# Recovering a correlated Gaussian for beryllium from its overlaps

## The overlap integral

Lengths are in bohr and exponents in bohr$^{-2}$. For $n$ electrons at positions $\mathbf r_i$ relative to a fixed nucleus, a Boys–Singer correlated Gaussian is

$$\phi=\exp\Big(-\sum_i a_i r_i^2-\sum_{i<j}g_{ij}r_{ij}^2\Big)=\exp\Big(-\sum_{i,j}A_{ij}\,\mathbf r_i\cdot\mathbf r_j\Big),$$

with real exponents and $r_{ij}=|\mathbf r_i-\mathbf r_j|$. Expanding $r_{ij}^2$ relates the exponents to the symmetric $n\times n$ matrix $A$:

$$g_{ij}=-A_{ij}\quad(i\ne j),\qquad a_i=\sum_j A_{ij}. \tag{1}$$

The product $\phi_k\phi_l$ is a Gaussian with matrix $A_k+A_l$. An orthogonal transformation among the electron coordinates diagonalises this matrix and preserves the volume element. The overlap then factorises into $3n$ one-dimensional integrals, which are finite if and only if every eigenvalue $\mu$ is positive. Each eigenvalue contributes $\sqrt{\pi/\mu}$ once per Cartesian direction, so

$$S_{kl}=\int\phi_k\phi_l\,d^{3n}r=\left(\frac{\pi^n}{\det(A_k+A_l)}\right)^{3/2}. \tag{2}$$

The case $k=l$ shows that $\phi_k$ is square integrable if and only if $A_k$ is positive definite. For two such functions the normalised overlap is

$$s_{kl}=\frac{S_{kl}}{\sqrt{S_{kk}S_{ll}}}=\left(\frac{2^n\sqrt{\det A_k\det A_l}}{\det(A_k+A_l)}\right)^{3/2}. \tag{3}$$

Let $\nu_i>0$ be the eigenvalues of $A_k^{-1/2}A_lA_k^{-1/2}$. Then $\det A_l=\det A_k\prod_i\nu_i$ and $\det(A_k+A_l)=\det A_k\prod_i(1+\nu_i)$, which gives

$$s_{kl}=\prod_{i=1}^n\left(\frac{2\sqrt{\nu_i}}{1+\nu_i}\right)^{3/2}\le 1. \tag{4}$$

The bound follows from $1+\nu-2\sqrt\nu=(1-\sqrt\nu)^2$, and equality requires $A_k=A_l$.

## The problem

Take a square-integrable model function $\phi$ for the beryllium atom, $n=4$, that is unchanged by interchange of the core electrons 1 and 2 and by interchange of the valence electrons 3 and 4. It has five unknown exponents: $a_c=a_1=a_2$, $a_v=a_3=a_4$, $g_c=g_{12}$, $g_v=g_{34}$, and a common value $g_x$ for the four core–valence pairs. Its matrix is

$$A=\begin{pmatrix}d_c&-g_c&-g_x&-g_x\\-g_c&d_c&-g_x&-g_x\\-g_x&-g_x&d_v&-g_v\\-g_x&-g_x&-g_v&d_v\end{pmatrix},$$

where $d_c=a_c+g_c+2g_x$ and $d_v=a_v+g_v+2g_x$.

Five trial functions $\phi\exp(-t_m\rho_m^2)$ are formed, each by raising the exponent of one distance $\rho_m=|\sum_i(w_m)_i\mathbf r_i|$ by a known increment $t_m>0$. The table lists their normalised overlaps $s_m$ with $\phi$. These are overlaps of the spatial functions, without spin coupling or antisymmetrisation. The values were made for this exercise and rounded to four decimals, so each is uncertain by at most $h$ = 0.00005.

| $m$ | $\rho_m$ | $w_m^T$ | $t_m$ (bohr$^{-2}$) | $s_m$ |
|---|---|---|---|---|
| 1 | $r_1$ | $(1,0,0,0)$ | 15 | 0.6118 |
| 2 | $r_3$ | $(0,0,1,0)$ | 0.5 | 0.5707 |
| 3 | $r_{12}$ | $(1,-1,0,0)$ | 8 | 0.5762 |
| 4 | $r_{34}$ | $(0,0,1,-1)$ | 0.2 | 0.5982 |
| 5 | $r_{13}$ | $(1,0,-1,0)$ | 0.5 | 0.5626 |

We seek the five exponents, their uncertainties, and the sign of the core–valence exponent $g_x$.

## Inversion

A trial function has the matrix $A+t\,ww^T$. The matrix whose eigenvalues enter Eq. (4) is therefore the identity plus $t\,vv^T$, with $v=A^{-1/2}w$. Three of its eigenvalues equal 1, and the fourth is

$$\lambda=1+tq,\qquad q=w^TCw,\qquad C=A^{-1}.$$

Equation (4) reduces to a single factor,

$$s=\left(\frac{2\sqrt\lambda}{1+\lambda}\right)^{3/2}=\left[\cosh\left(\tfrac12\ln\lambda\right)\right]^{-3/2}. \tag{5}$$

For $0<s<1$ this has two roots, reciprocal to each other. Since $C$ is positive definite and $t>0$, the root with $\lambda>1$ applies:

$$q_m=\frac{\exp\left[2\operatorname{arcosh}\left(s_m^{-2/3}\right)\right]-1}{t_m}. \tag{6}$$

The matrix $C$ has the same interchange symmetries as $A$, and hence five distinct elements. Inserting the vectors $w_m$ in $q=w^TCw$ gives

$$\begin{gathered}C_{11}=q_1,\qquad C_{33}=q_2,\qquad C_{12}=q_1-\tfrac12q_3,\\ C_{34}=q_2-\tfrac12q_4,\qquad C_{13}=\tfrac12(q_1+q_2-q_5).\end{gathered} \tag{7}$$

To invert $C$, use the orthonormal basis $(e_1-e_2)/\sqrt2$, $(e_3-e_4)/\sqrt2$, $(e_1+e_2)/\sqrt2$, $(e_3+e_4)/\sqrt2$, where $e_i$ is the unit vector for electron $i$. Both matrices become block diagonal:

$$A\to(a_c+2g_c+2g_x)\oplus(a_v+2g_v+2g_x)\oplus\begin{pmatrix}a_c+2g_x&-2g_x\\-2g_x&a_v+2g_x\end{pmatrix},$$

$$C\to\frac{q_3}{2}\oplus\frac{q_4}{2}\oplus\begin{pmatrix}P&R\\R&Q\end{pmatrix},$$

with $P=2q_1-q_3/2$, $Q=2q_2-q_4/2$ and $R=q_1+q_2-q_5$. Write $\Delta=PQ-R^2$. Equating each block of $A$ to the inverse of the corresponding block of $C$ yields

$$\begin{gathered}a_c=\frac{Q-R}{\Delta},\qquad a_v=\frac{P-R}{\Delta},\qquad g_x=\frac{R}{2\Delta},\\ g_c=\frac1{q_3}-\frac{Q}{2\Delta},\qquad g_v=\frac1{q_4}-\frac{P}{2\Delta}.\end{gathered} \tag{8}$$

Equation (6) makes $q_3$ and $q_4$ positive. Five overlaps between 0 and 1 thus belong to a square-integrable function of the stated form if and only if $P>0$ and $\Delta>0$, and that function is unique.

## Propagation of errors

Differentiating Eq. (5) gives $d\ln s/d\lambda=-3(\lambda-1)/[4\lambda(\lambda+1)]$. With $t$ free of error, $\delta q/q=\delta\lambda/(\lambda-1)$. To first order in $\delta s$, therefore,

$$\frac{\delta q}{q}=-K\,\delta s,\qquad K=\frac{4\lambda(\lambda+1)}{3s(\lambda-1)^2}=\frac{\sqrt2}{3}\,\frac{\lambda^{1/4}(\lambda+1)^{5/2}}{(\lambda-1)^2}. \tag{9}$$

The amplification $K$ diverges as $\lambda\to1$, where the overlap is stationary at its upper bound, and as $\lambda\to\infty$, where the overlap vanishes. Setting $d\ln K/d\lambda=0$ gives $3\lambda^2-18\lambda-1=0$. The minimum lies at $\lambda=3+\sqrt{28/3}$, where $s$ = 0.583 and $K$ = 3.826.

The errors pass next from $C$ to $A$. Equation (7) is linear, $C=\sum_m q_mE_m$, with constant matrices $E_m=\partial C/\partial q_m$. Varying $AC=1$ gives $\delta A=-A\,\delta C\,A$, so that

$$\delta A=\sum_m G_m\,\delta s_m,\qquad G_m=K_mq_m\,AE_mA.$$

By Eq. (1), the largest first-order errors compatible with $|\delta s_m|\le h$ are

$$\varepsilon(g_{ij})=h\sum_m\big|(G_m)_{ij}\big|,\qquad \varepsilon(a_i)=h\sum_m\Big|\sum_j(G_m)_{ij}\Big|. \tag{10}$$

## Results

Equations (6) and (9) turn the data into the following values.

| $m$ | $\lambda_m$ | $q_m$ (bohr$^2$) | $K_m$ |
|---|---|---|---|
| 1 | 5.520 | 0.30136 | 3.839 |
| 2 | 6.291 | 10.582 | 3.828 |
| 3 | 6.181 | 0.64759 | 3.826 |
| 4 | 5.762 | 23.812 | 3.830 |
| 5 | 6.458 | 10.915 | 3.832 |

Every $K_m$ is within 1 percent of the minimum, so at this $h$ no other increments would lower the first-order error bound of any $q_m$ by more than 1 percent.

The block elements are $P$ = 0.2789, $Q$ = 9.258 and $R$ = −0.0320 bohr$^2$, and $\Delta$ = 2.581 bohr$^4$. Both $P$ and $\Delta$ are positive, so the data are admissible. Equations (8) and (10) give the exponents and their bounds. The last column discloses the assumed model parameters from which the overlaps were generated with Eq. (3). All entries are in bohr$^{-2}$.

| Exponent | Inferred | Bound $\varepsilon$ | Assumed |
|---|---|---|---|
| $a_c$ | 3.5989 | 0.0043 | 3.6 |
| $a_v$ | 0.1205 | 0.0017 | 0.12 |
| $g_c$ | -0.2491 | 0.0016 | −0.25 |
| $g_v$ | -0.012035 | 0.000051 | −0.012 |
| $g_x$ | -0.00621 | 0.00082 | −0.006 |

Each inferred value differs from the generating one by less than its bound. All three pair exponents are negative, so each of the six factors $\exp(-g_{ij}r_{ij}^2)$ grows as its two electrons separate. The function is nevertheless square integrable: the smallest eigenvalue of the inferred $A$ is 0.0840 bohr$^{-2}$.

The relative bound is largest for $g_x$, at 13 percent. This exponent is proportional to $R=q_1+q_2-q_5$, a difference in which $q_5$ is 340 times as large as $|R|$. The first-order bound on $R$, namely $h(K_1q_1+K_2q_2+K_5q_5)$, is accordingly 13 percent of $|R|$.

The sign of $g_x$ can be settled without linearising. Every admissible function has $\Delta>0$, so $g_x$ has the sign of $R$. By Eq. (6) each $q_m$ decreases monotonically with $s_m$, and the extreme values of $R$ are

$$R_\pm=q_1(s_1\mp h)+q_2(s_2\mp h)-q_5(s_5\pm h).$$

They are $R_-$ = -0.0362 and $R_+$ = -0.0279 bohr$^2$, so $g_x<0$ for every function of the stated form that fits the data. The upper end $R_+$ reaches zero at $h$ = 0.00038. If the same readings were uncertain by half a unit in the third decimal, they would admit both signs of the core–valence exponent.

The extremes $R_+$ and $R_-$ are compared with zero, where $g_x$ changes sign, as the uncertainty $h$ is varied with the readings $s_m$ and increments $t_m$ held fixed. Both move away from $R$ = −0.0320 bohr$^2$ almost linearly in $h$. The whole interval between them stays negative until $h$ reaches 7.7 times the uncertainty of four-decimal rounding.

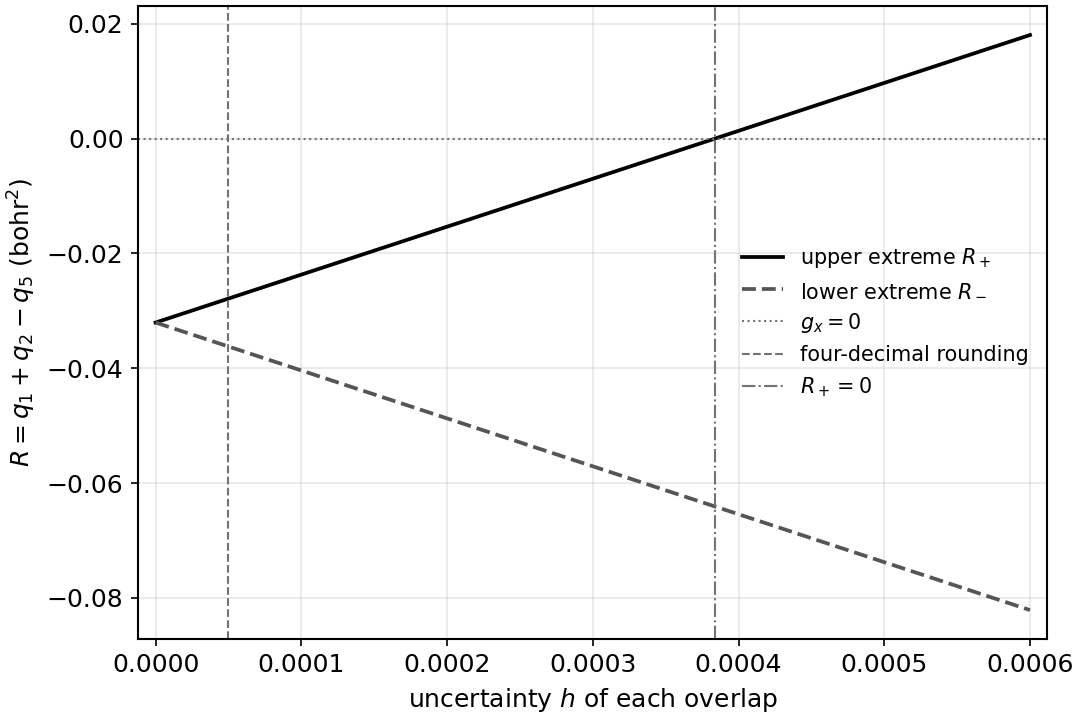

